\section*{Margin comments on the Fick matrix: limits and scaling}

\paragraph{At ``$D=LG$'': which forces, which frame.}
Take an isothermal, stress-free ternary alloy with constant site density $N$, site fractions $x_1,x_2,x_3>0$ and concentrations $c_i=Nx_i$. In the number-fixed frame $J_1+J_2+J_3=0$, so the dissipation is $-\sum_{i=1}^{2}J_i\cdot\nabla(\mu_i-\mu_3)$. With free energy density $f(c_1,c_2)$, the conjugate potentials are $\mu_i-\mu_3=\partial f/\partial c_i$. Hence
\begin{equation}
J_i=-\sum_j L_{ij}\nabla\frac{\partial f}{\partial c_j}=-\sum_j D_{ij}\nabla c_j,\qquad D=LG,\quad G_{ij}=\frac{\partial^2 f}{\partial c_i\,\partial c_j}.
\end{equation}
Let $L$ be symmetric (Onsager, no magnetic field) and positive definite.

\paragraph{At ``real positive eigenvalues'': $D$ need not be symmetric.}
The similarity
\begin{equation}
L^{-1/2}DL^{1/2}=L^{1/2}GL^{1/2}
\end{equation}
has a real symmetric right-hand side. Thus $D$ is diagonalisable with real eigenvalues, and they are positive when $G$ is positive definite, which is local stability. Since $\det D=\det L\,\det G$, the determinant vanishes on the spinodal, where $\det G=0$.

\paragraph{At ``$L_{12}=L_{21}$'': one relation, once $G$ is known.}
For invertible $G$, symmetry of $L=DG^{-1}$ is equivalent to symmetry of $GD=GLG$:
\begin{equation}
G_{11}D_{12}+G_{12}D_{22}=G_{12}D_{11}+G_{22}D_{21}.
\end{equation}
Three entries of $D$, together with $G$, therefore fix the fourth, provided its coefficient in this relation is non-zero.

\paragraph{A model with every factor visible.}
Consider a model metal line made of such an alloy. Its free energy per site is $k_BT\sum_i x_i\ln x_i+\Omega x_1x_2$. Put $w=\Omega/k_BT$. Then
\begin{equation}
G=\frac{k_BT}{N}H,\qquad
H=\begin{pmatrix}1/x_1+1/x_3&1/x_3+w\\1/x_3+w&1/x_2+1/x_3\end{pmatrix}.
\end{equation}
In the lattice frame assume $J'_k=-(Nx_kd_k/k_BT)\nabla\mu_k$, with $d_1=rd$, $d_2=d_3=d$ and $r>0$. Subtracting $x_i\sum_kJ'_k$ gives the number-fixed flux. The Gibbs--Duhem relation then yields $L=(Nd/k_BT)A$ with
\begin{equation}
A=A_0+(r-1)x_1uu^{T},\quad
A_0=\begin{pmatrix}x_1(1-x_1)&-x_1x_2\\-x_1x_2&x_2(1-x_2)\end{pmatrix},\quad
u=\begin{pmatrix}1-x_1\\-x_2\end{pmatrix}.
\end{equation}

\paragraph{Dimensional analysis.}
The density $N$ cancels in $LG$, so $D=d\,AH$, and $AH$ depends on $x_1,x_2,r,w$. Let $\lambda$ denote an eigenvalue of $D/d$. A small deviation with profile $\cos(\pi z/\ell)$ between impermeable faces a distance $\ell$ apart decays in the time
\begin{equation}
t=\frac{\ell^2}{\pi^2\lambda d}.
\end{equation}

\paragraph{Three groups carry the spectrum.}
Define
\begin{equation}
m=x_1+r(1-x_1),\qquad p=2x_1x_2w,\qquad q=x_1x_2x_3w^2.
\end{equation}
At $w=0$, $H$ is the inverse of $A_0$. With $x_1u^TH(w{=}0)u=1-x_1$, the trace and determinant become
\begin{equation}
\operatorname{tr}(AH)=1+m(1-p),\qquad \det(AH)=m(1-p-q).
\end{equation}
The characteristic equation rearranges to
\begin{equation}
(\lambda-1)\bigl[\lambda-m(1-p)\bigr]=mq,
\end{equation}
\begin{equation}
\lambda_\pm=\tfrac12\Bigl[1+m(1-p)\pm\sqrt{[1-m(1-p)]^2+4mq}\Bigr].
\end{equation}
The radicand is a sum of non-negative terms, so reality is explicit. Positivity of both roots requires $p+q<1$.

\paragraph{Weak interaction, and its crossover.}
Write $q=\kappa p^2$ with $\kappa=x_3/(4x_1x_2)$. For $m\ne1$ and $p\to0$, the two roots are
\begin{equation}
\lambda_a=1-\frac{m\kappa p^2}{m-1}+O(p^3),\qquad
\lambda_b=m(1-p)+\frac{m\kappa p^2}{m-1}+O(p^3).
\end{equation}
At $m=1$ the splitting is linear instead: $\lambda_\pm=1-\tfrac12p\pm\tfrac12|p|\sqrt{1+4\kappa}$. Let the crossover be the point where the two terms of the radicand are equal. For $m>1$ and $p>0$ the first such point is
\begin{equation}
p_\times=\frac{m-1}{m+2\sqrt{m\kappa}} .
\end{equation}

\paragraph{Strong interaction ends at a spinodal.}
With $S=\sqrt{x_1^2x_2^2+x_1x_2x_3}$, the condition $p+q=1$ has the roots
\begin{equation}
w_+=\frac{S-x_1x_2}{x_1x_2x_3},\qquad w_-=-\frac{S+x_1x_2}{x_1x_2x_3},
\end{equation}
and the stable range is $w_-<w<w_+$. Near either edge $w_e$, $1-p-q\simeq2S|w-w_e|$ and the trace tends to $1+mq_e$, with $q_e=x_1x_2x_3w_e^2$. Therefore
\begin{equation}
\lambda_-\simeq\frac{2mS}{1+mq_e}\,|w-w_e| .
\end{equation}
For $\Omega>0$ held fixed, $w_+-w=w_+(T-T_s)/T$ with $T_s=\Omega/(k_Bw_+)$. At fixed $d$ and $r$, the slow time diverges as $1/(T-T_s)$.

\paragraph{Fast and slow species 1.}
For $r\to\infty$ at fixed composition and $w$ in the stable range,
\begin{equation}
\lambda_-=\lambda_\infty\left[1-\frac{q}{(1-p)^2m}\right]+O(m^{-2}),\qquad
\lambda_\infty=1-\frac{q}{1-p},
\end{equation}
while $\lambda_+=m(1-p)+q/(1-p)+O(m^{-1})$. The slow eigenvalue saturates. For $r\to0$, $m\to x_1$ and $\det(AH)$ stays positive: species 2 and 3 still carry interdiffusion. Differentiating the characteristic equation gives the first correction,
\begin{equation}
\left.\frac{d\lambda}{dr}\right|_{r=0}=(1-x_1)\,\frac{(1-p)\lambda-(1-p-q)}{2\lambda-1-x_1(1-p)} ,
\end{equation}
with $\lambda$ taken at $r=0$. The crossover between the regimes is where the uncoupled rates meet, $m(1-p)=1$, that is $r_\times=[1/(1-p)-x_1]/(1-x_1)$.

\paragraph{Dilute limits.}
For $x_1\to0$ at fixed $x_2,w$ and $r\ne1$, the root that tends to 1 is
\begin{equation}
\lambda=1+\frac{r\,x_2(1-x_2)w^2}{1-r}\,x_1+O(x_1^2).
\end{equation}
At $r=1$ it is replaced by $\lambda_\pm=1\pm|w|\sqrt{x_1x_2(1-x_2)}+O(x_1)$. For $r$ near 1, equating $(r-1)^2$ with $4rq$ puts the crossover at $x_1\simeq(r-1)^2/[4r\,x_2(1-x_2)w^2]$.

For $x_3\to0$, $q\to0$ and the roots become $1$ and $(x_1+rx_2)(1-2x_1x_2w)$; the latter is Darken's binary interdiffusion coefficient divided by $d$. At given $x_1x_2$ the upper edge moves as
\begin{equation}
w_+=\frac{1}{2x_1x_2}\left[1-\frac{x_3}{4x_1x_2}+O(x_3^2)\right].
\end{equation}

\paragraph{Numbers for the model line.}
Let $T=$ 700 K, $\ell=$ 20 nm, $x_1=$ 0.3 and $x_2=$ 0.3. The assumed parameters are $d=$ 2 nm$^2$/s, $r=$ 10 and $\Omega=$ 0.12 eV. The results belong to this model.

\begin{center}
\begin{tabular}{ll}
$w$;\ $m$;\ $p$;\ $q$ & 1.99;\ 7.30;\ 0.358;\ 0.142\\
$D_{11}/d$;\ $D_{12}/d$ & 5.99;\ 3.05\\
$D_{21}/d$;\ $D_{22}/d$ & −1.80;\ −0.307\\
$\lambda_-$;\ $\lambda_+$ & 0.737;\ 4.95\\
slow time;\ fast time & 27.5 s;\ 4.09 s\\
$\lambda_-$ from the large-$r$ formula & 0.741\\
$w_-$;\ $w_+$ & −8.33;\ 3.33\\
spinodal temperature $T_s$ & 418 K\\
interaction crossover $w_\times=p_\times/(2x_1x_2)$ & 2.69\\
mobility crossover $r_\times$ & 1.80
\end{tabular}
\end{center}

Here $w<w_\times<w_+$ and $r>r_\times$: the line lies on the weak-interaction side and on the fast-species side. Holding $\Omega$, $r$ and $d$ fixed and cooling to 10 K above $T_s$ changes $\lambda_-$ to 0.0599; the linear spinodal law gives 0.0609. The slow time then becomes 338 s.

The ratio $r=d_1/d$ is varied in the figure, with $T=$ 700 K, $x_1=$ 0.3, $x_2=$ 0.3 and $\Omega=$ 0.12 eV held fixed. The uncoupled rates 1 and $m(1-p)$ cross at $r_\times=$ 1.80, whereas the eigenvalues $\lambda_\pm$ stay apart. For large $r$, $\lambda_-$ levels off towards $\lambda_\infty=$ 0.778 while $\lambda_+$ keeps rising; for small $r$ both level off at positive values.

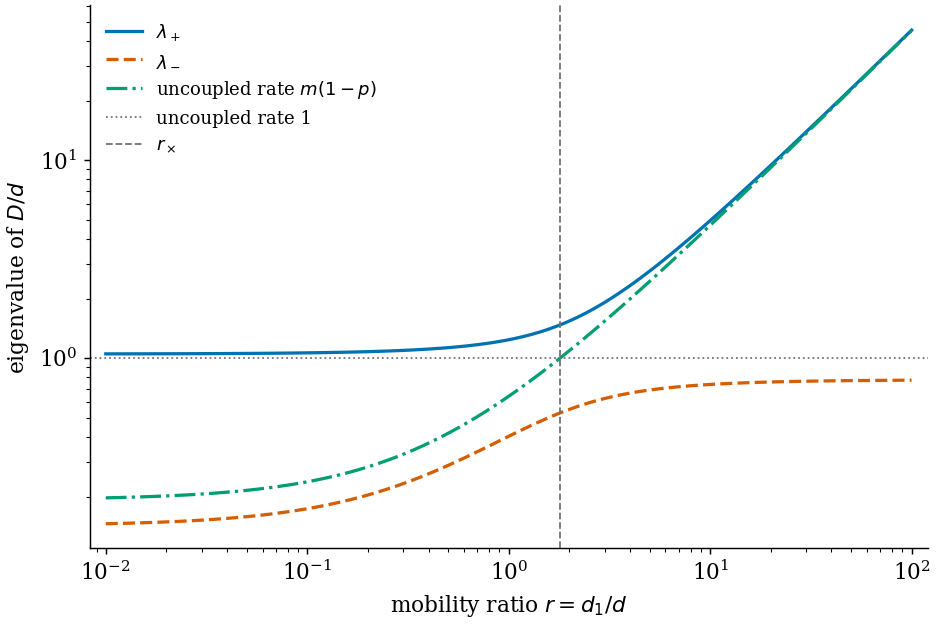

